# Statistical isotropy in the weak-contrast expansion of a mixed dielectric

## Statement

Let a medium have a scalar local conductivity $k(\mathbf r)=\bar k+\varphi(\mathbf r)$ with mean $\bar k$, $\langle\varphi\rangle=0$ and variance $\sigma^2=\langle\varphi^2\rangle$. Let the fluctuation be bounded, $|\varphi|\le\beta\bar k$ with $\beta<1$. If the medium is statistically isotropic in three dimensions, then

$$k_{\rm eff}=\bar k-\frac{\sigma^2}{3\bar k}+\text{third-order terms}.$$

Isotropy enters at one point: it fixes the factor $1/3$. When it is dropped, the effective conductivity is a tensor,

$$\mathbf K=\bar k\,\mathbf I-\frac{\sigma^2}{\bar k}\,\mathbf L+\text{third-order terms},\qquad \operatorname{tr}\mathbf L=1,$$

where $\mathbf L$ is a weighted average of the directions in which the conductivity varies. The first correction to the isotropic result is therefore

$$\Delta\mathbf K=-\frac{\sigma^2}{\bar k}\left(\mathbf L-\tfrac13\mathbf I\right).$$

It is of second order in the contrast, the same order as the term it corrects. It has zero trace, so the mean of the three principal conductivities keeps the isotropic value through second order.

For an isotropic medium compressed along $z$ by a factor $t<1$, with the conductivities of its phases unchanged,

$$L_{zz}=\frac{1}{1-t^2}\left(1-\frac{t\arccos t}{\sqrt{1-t^2}}\right),\qquad L_{xx}=L_{yy}=\frac{1-L_{zz}}{2}.$$

For slight compression, $t=1-\delta$, this gives $L_{zz}=\tfrac13+\tfrac{4}{15}\delta+O(\delta^2)$ and

$$\Delta K_{zz}\simeq-\frac{4\delta}{15}\frac{\sigma^2}{\bar k},\qquad \Delta K_{xx}\simeq+\frac{2\delta}{15}\frac{\sigma^2}{\bar k}.$$

## Size in a silica and glass mixed dielectric

Take a model layer of two phases, one standing for silica and one for glass. Their assumed conductivities are $k_1=$ 1.4 W/(m K) and $k_2=$ 1.0 W/(m K), and the assumed volume fraction of the first phase is $f=$ 0.5. All results below belong to this model. The layer is taken thick enough to be described by the effective tensor of the bulk mixture. The mean and variance are

$$\bar k=fk_1+(1-f)k_2,\qquad \sigma^2=f(1-f)(k_1-k_2)^2.$$

They give $\bar k=$ 1.2000 W/(m K) and $\sigma^2/\bar k=$ 33.3 mW/(m K). The isotropic formula, without its third-order terms, gives $k_{\rm eff}=$ 1.1889 W/(m K).

Now let the domains be flattened in the plane of the layer, with $z$ along the layer normal. The second-order corrections are:

| $t$ | $L_{zz}$ | $\Delta K_{zz}$ in mW/(m K) | $\Delta K_{xx}$ in mW/(m K) |
|---|---|---|---|
| 0.8 | 0.394 | −2.04 | 1.02 |
| 0.5 | 0.527 | −6.46 | 3.23 |
| 0.25 | 0.704 | −12.3 | 6.17 |
| limit 0 | 1 | −22.2 | 11.1 |

At an assumed compression of $t=$ 0.25, the second-order conductivities are $K_{zz}=$ 1.1765 W/(m K) through the layer and $K_{xx}=$ 1.1951 W/(m K) along it. The through-plane resistance per area, thickness divided by $K_{zz}$, is then 1.05 % higher than the isotropic formula predicts.

How far do the conductivities through and along the layer separate as the domains are flattened? The plot shows the second-order $K_{zz}$ and $K_{xx}$ against the compression factor $t$, with $k_1=$ 1.4 W/(m K), $k_2=$ 1.0 W/(m K) and $f=$ 0.5 held fixed. Both start near the isotropic value at weak compression, and as $t$ falls $K_{zz}$ drops below it by twice as much as $K_{xx}$ rises above it.

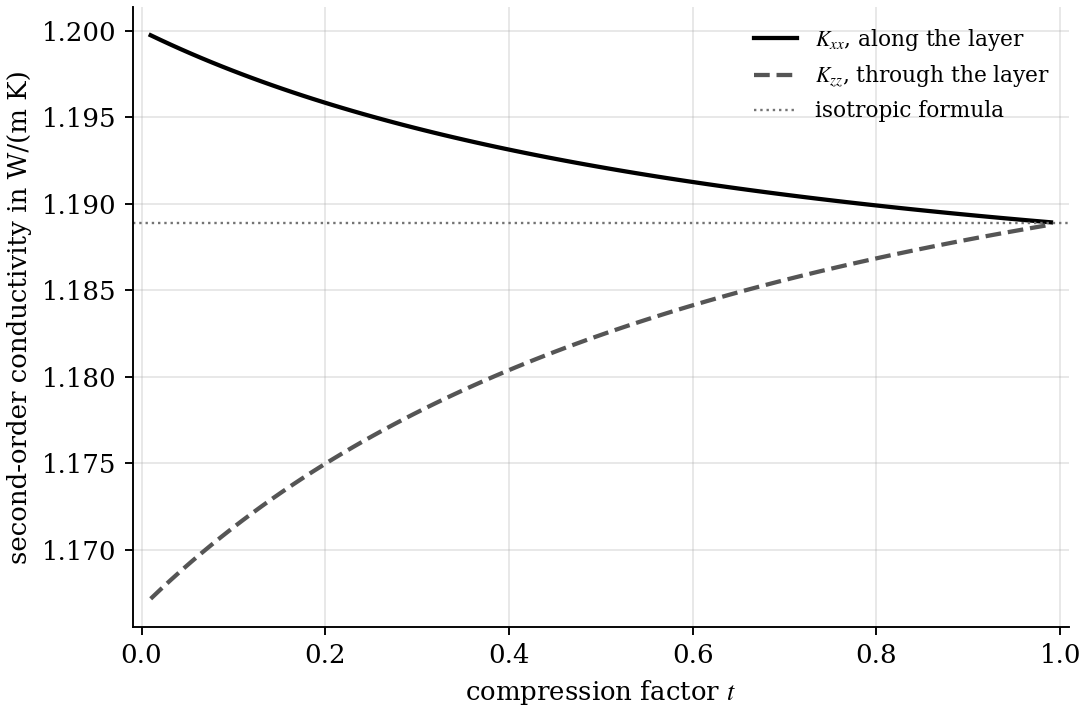

The flattening at which a chosen error is reached follows from $L_{zz}-\tfrac13=p\,\bar k^2/\sigma^2$, where $p$ is the allowed size of $|\Delta K_{zz}|/\bar k$. For $p=$ 0.5 % the solution is $t=$ 0.525. Stronger flattening exceeds this allowance, because $L_{zz}$ rises as $t$ falls.

## Proof

### The conduction problem

The heat flux is $\mathbf J=-k\nabla T$, and steady conduction without sources requires $\nabla\cdot(k\nabla T)=0$. Consider a periodic cell and write $\nabla T=\mathbf G+\mathbf g$, where $\mathbf G$ is the imposed mean gradient and $\mathbf g$ is the gradient of a periodic function. Angle brackets denote cell averages, so $\langle\mathbf g\rangle=0$. The effective tensor is defined by

$$\mathbf K\mathbf G=\langle k(\mathbf G+\mathbf g)\rangle .$$

The medium is taken to be statistically homogeneous, with $\mathbf K$ the limit of such cells as their size grows.

Multiplying the heat equation by a periodic function and integrating by parts gives, for the gradient $\mathbf h$ of any periodic function,

$$\bar k\langle\mathbf h\cdot\mathbf g\rangle+\langle\varphi\,\mathbf h\cdot(\mathbf G+\mathbf g)\rangle=0. \qquad (1)$$

Let $\mathbf g_1$ be the first-order response, the periodic gradient field that satisfies

$$\bar k\langle\mathbf h\cdot\mathbf g_1\rangle=-\langle\varphi\,\mathbf h\cdot\mathbf G\rangle. \qquad (2)$$

### Separating the second order

The definition of $\mathbf K$ gives $\mathbf G\cdot\mathbf K\mathbf G=\bar k|\mathbf G|^2+\langle\varphi\,\mathbf G\cdot\mathbf g\rangle$. Equation (2) with $\mathbf h=\mathbf g$ turns the last term into $-\bar k\langle\mathbf g_1\cdot\mathbf g\rangle$. Subtracting (2) from (1) gives

$$\bar k\langle\mathbf h\cdot(\mathbf g-\mathbf g_1)\rangle=-\langle\varphi\,\mathbf h\cdot\mathbf g\rangle. \qquad (3)$$

With $\mathbf h=\mathbf g_1$ in (3), the result is the identity

$$\mathbf G\cdot\mathbf K\mathbf G=\bar k|\mathbf G|^2-\bar k\langle|\mathbf g_1|^2\rangle+\langle\varphi\,\mathbf g_1\cdot\mathbf g\rangle. \qquad (4)$$

The last term is of third order. To bound it, put $\mathbf h=\mathbf g-\mathbf g_1$ in (3). With $\|\mathbf g\|=\langle|\mathbf g|^2\rangle^{1/2}$, the Cauchy–Schwarz inequality yields $\|\mathbf g-\mathbf g_1\|\le\beta\|\mathbf g\|$, hence $\|\mathbf g\|\le\|\mathbf g_1\|/(1-\beta)$. Therefore

$$|\langle\varphi\,\mathbf g_1\cdot\mathbf g\rangle|\le\frac{\beta}{1-\beta}\,\bar k\langle|\mathbf g_1|^2\rangle. \qquad (5)$$

The bound does not depend on the size of the cell.

### Where the directions enter

Expand the fluctuation as $\varphi=\sum_{\mathbf q\ne0}\varphi_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. Equation (2) gives, with $\hat{\mathbf q}=\mathbf q/|\mathbf q|$,

$$\mathbf g_{1,\mathbf q}=-\frac{\varphi_{\mathbf q}}{\bar k}\,\hat{\mathbf q}\,(\hat{\mathbf q}\cdot\mathbf G).$$

Each wave thus responds along its own wavevector. Squaring and summing gives

$$\bar k\langle|\mathbf g_1|^2\rangle=\frac{\sigma^2}{\bar k}\,\mathbf G\cdot\mathbf L\mathbf G,\qquad \mathbf L=\sum_{\mathbf q\ne0}w_{\mathbf q}\,\hat{\mathbf q}\hat{\mathbf q}^{T},\qquad w_{\mathbf q}=\frac{|\varphi_{\mathbf q}|^2}{\sigma^2}.$$

The weights add to one, since $\sigma^2=\sum|\varphi_{\mathbf q}|^2$, and each $\hat{\mathbf q}\hat{\mathbf q}^T$ has unit trace. Hence $\operatorname{tr}\mathbf L=1$. The tensor $\mathbf K$ is symmetric because (1) allows its elements to be written as $\langle k(\mathbf G'+\mathbf g')\cdot(\mathbf G+\mathbf g)\rangle$, where $\mathbf g'$ belongs to the mean gradient $\mathbf G'$. Its quadratic form (4) therefore determines it, and the tensor expansion in the statement follows.

In the limit of large cells, let the weights tend to a normalised spectral density $w(\mathbf q)$, the Fourier transform of the covariance up to a constant factor. Up to this point isotropy has not been used. If the covariance depends on distance alone, $w$ depends on $|\mathbf q|$ alone, and all directions carry equal weight. Then

$$L_{zz}=\int_0^1u^2\,du=\frac13,$$

where $u$ is the cosine between $\hat{\mathbf q}$ and the $z$ axis. The same value holds for the other axes, and $\mathbf L=\mathbf I/3$. This is the step that isotropy supplies.

### The compressed medium

Let $w_0(|\mathbf q|)$ be the spectral density before compression. The compressed field is $\varphi(x,y,z)=\varphi_0(x,y,z/t)$, and its spectral density is $t\,w_0(|\mathbf p|)$ with $\mathbf p=(q_x,q_y,tq_z)$. Since $d^3p=t\,d^3q$, the directions of $\mathbf p$ are equally weighted, while

$$\frac{q_z^2}{|\mathbf q|^2}=\frac{p_z^2}{t^2(p_x^2+p_y^2)+p_z^2}.$$

With $u=p_z/|\mathbf p|$, the average becomes

$$L_{zz}=\int_0^1\frac{u^2\,du}{t^2(1-u^2)+u^2}
=\frac{1}{1-t^2}\int_0^1\left[1-\frac{t^2}{t^2+(1-t^2)u^2}\right]du .$$

The remaining integral is an arctangent, $\arctan(\sqrt{1-t^2}/t)=\arccos t$, which gives the closed form stated above. The integrand of the first integral falls as $t$ grows, so $L_{zz}$ does too. Symmetry about $z$ and unit trace fix $L_{xx}$ and $L_{yy}$.

For $t=1-\delta$, the integrand is $u^2+2\delta u^2(1-u^2)+O(\delta^2)$. Its integral is

$$L_{zz}=\frac13+2\delta\left(\frac13-\frac15\right)+O(\delta^2)=\frac13+\frac{4\delta}{15}+O(\delta^2).$$

For $t\to0$, $L_{zz}\to1$ and the second-order result becomes $K_{zz}=\bar k-\sigma^2/\bar k$. This agrees with flat layers in series, for which $K_{zz}=1/\langle1/k\rangle$ and $\langle1/k\rangle=\bar k^{-1}(1+\sigma^2/\bar k^2+\dots)$.

### Does the correction survive the third order?

For the model dielectric, $\beta$ is the larger of $|k_1-\bar k|/\bar k$ and $|k_2-\bar k|/\bar k$, which is 0.167. By (5), the remainder in $K_{zz}$ is at most $\beta/(1-\beta)$ times $(\sigma^2/\bar k)L_{zz}$. The comparison with the uncompressed medium contains two such remainders, so the full difference in $K_{zz}$ departs from $\Delta K_{zz}$ by at most

$$\frac{\beta}{1-\beta}\,\frac{\sigma^2}{\bar k}\left(L_{zz}+\frac13\right).$$

At $t=$ 0.25 this is 6.91 mW/(m K), smaller than $|\Delta K_{zz}|=$ 12.3 mW/(m K). The corresponding bound along the layer is 3.21 mW/(m K), smaller than $\Delta K_{xx}=$ 6.17 mW/(m K). Flattening the domains at this ratio therefore lowers the through-plane conductivity and raises the in-plane conductivity of the model, whatever the third-order and higher terms are.